Charge-against-field curves can reveal an energy that appears on neither axis. Here the system is a model square of non-interacting electrons at half filling and zero temperature. The hopping has size $\gamma$ inside each four-site cell and a larger size $\lambda$ between cells. One bond in every smallest loop of four sites has a negative sign, which opens a gap in the bulk. A checkerboard on-site energy $\pm\delta$ draws electrons to two diagonally opposite corners, and $Q$ is the charge of one emptied quadrant. The three curves, calculated from a formula, belong to squares with 6, 8 and 10 cells per side.

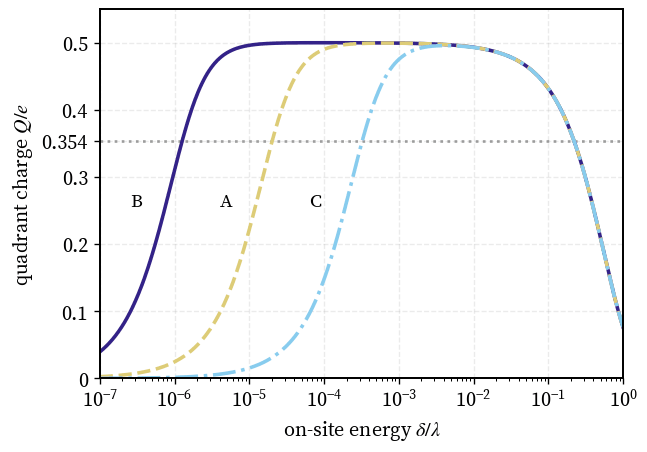

**1. Find the competition.** At $\delta=0$, coupling between the corner states puts their levels at $\pm\Delta$. With the on-site energy, these become $\pm\sqrt{\delta^2+\Delta^2}$, and the corner states contribute

$$\frac{Q}{e}\simeq\frac{1}{2}\,\frac{\delta}{\sqrt{\delta^2+\Delta^2}}.$$

When $\delta=\Delta$, this is $1/(2\sqrt2)\approx0.354$: the dotted line.

**2. Read the energy.** Use the crossing on the rising side. Curve C meets the line slightly above $\delta/\lambda=3\times10^{-4}$, so that is also its $\Delta/\lambda$. The crossings on the far right, where the curves coincide, measure something else: there $\delta$ is large enough to distort the band states, whatever the size of the square.

**3. Turn spacing into a hopping ratio.** The corner states decay into the square, so $\Delta\propto(\gamma/\lambda)^N$ for $N$ cells per side. Larger squares therefore rise further to the left, which tells you which curve is which. Along the dotted line, measure the distance $s$ between neighbouring rising curves, in decades. They differ by two cells, so

$$\frac{\gamma}{\lambda}=10^{-s/2}.$$

Your result should be close to a simple fraction.

**4. Predict a curve that isn't drawn.** For 12 cells, move the crossing of B left by another $s$. It lands just outside the frame, near $8\times10^{-8}$. Two more cells per side thus lower the field needed to charge the corners by more than a factor of ten, while the fall on the right stays put.